# Reading a force balance from slopes and kinks

When current drives copper atoms towards the anode end of a line with blocked ends, stress builds up and pushes back. These curves come from a simple model at 573 K with rough, typical copper parameters. It assumes a uniform stress gradient and a line that sustains 200 MPa without yielding or forming a void.

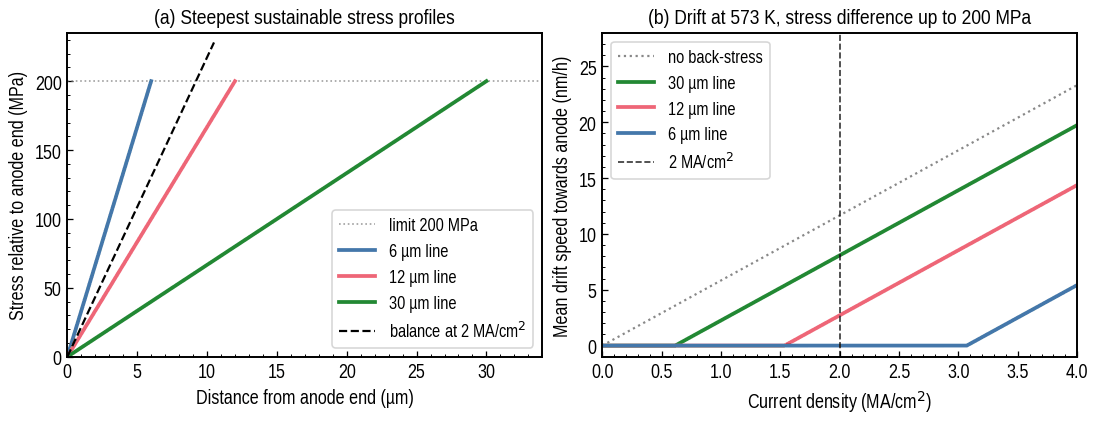

## Panel (a): read slope as force

Adding an atom of volume $\Omega$ where the tension is $\sigma$ releases work $\Omega\sigma$. A stress gradient therefore pulls atoms towards higher tension with force $\Omega\,d\sigma/dx$, where $x$ is distance from the anode end. Each coloured slope is the strongest backward force that line can supply; the dashed slope is what 2 MA/cm² demands.

Blue is steeper than the dashed line, so the 6 µm line can stop the drift. It needs only part of its allowance: follow the dashed line to 6 µm and read about 130 MPa. Salmon and green are too shallow to stop it.

Now find where the dashed line meets the 200 MPa limit. The distance below that crossing is the longest line that can hold still at this current density. Keep your reading.

## Panel (b): read kinks as balance

Each kink marks the current density at which a line has used its full 200 MPa. Multiply kink position by line length:

- green: $0.6\times30=18$
- salmon: $1.55\times12\approx19$
- blue: $3.1\times6\approx19$

The units are µm·MA/cm². Within reading accuracy, the product is constant. Double your length from panel (a), since the current density there was 2 MA/cm², and you should land on the same number.

Beyond its kink, each line runs parallel to the dotted one. The vertical gap is the speed removed by the full back-stress. At 2 MA/cm² it is about 3.6 nm/h for green and 9 nm/h for salmon, a ratio of 2.5, just like their slopes in panel (a).

A tenfold larger diffusivity would stretch every speed tenfold, yet leave the kinks in place: mobility sets how fast atoms drift, force balance whether they do.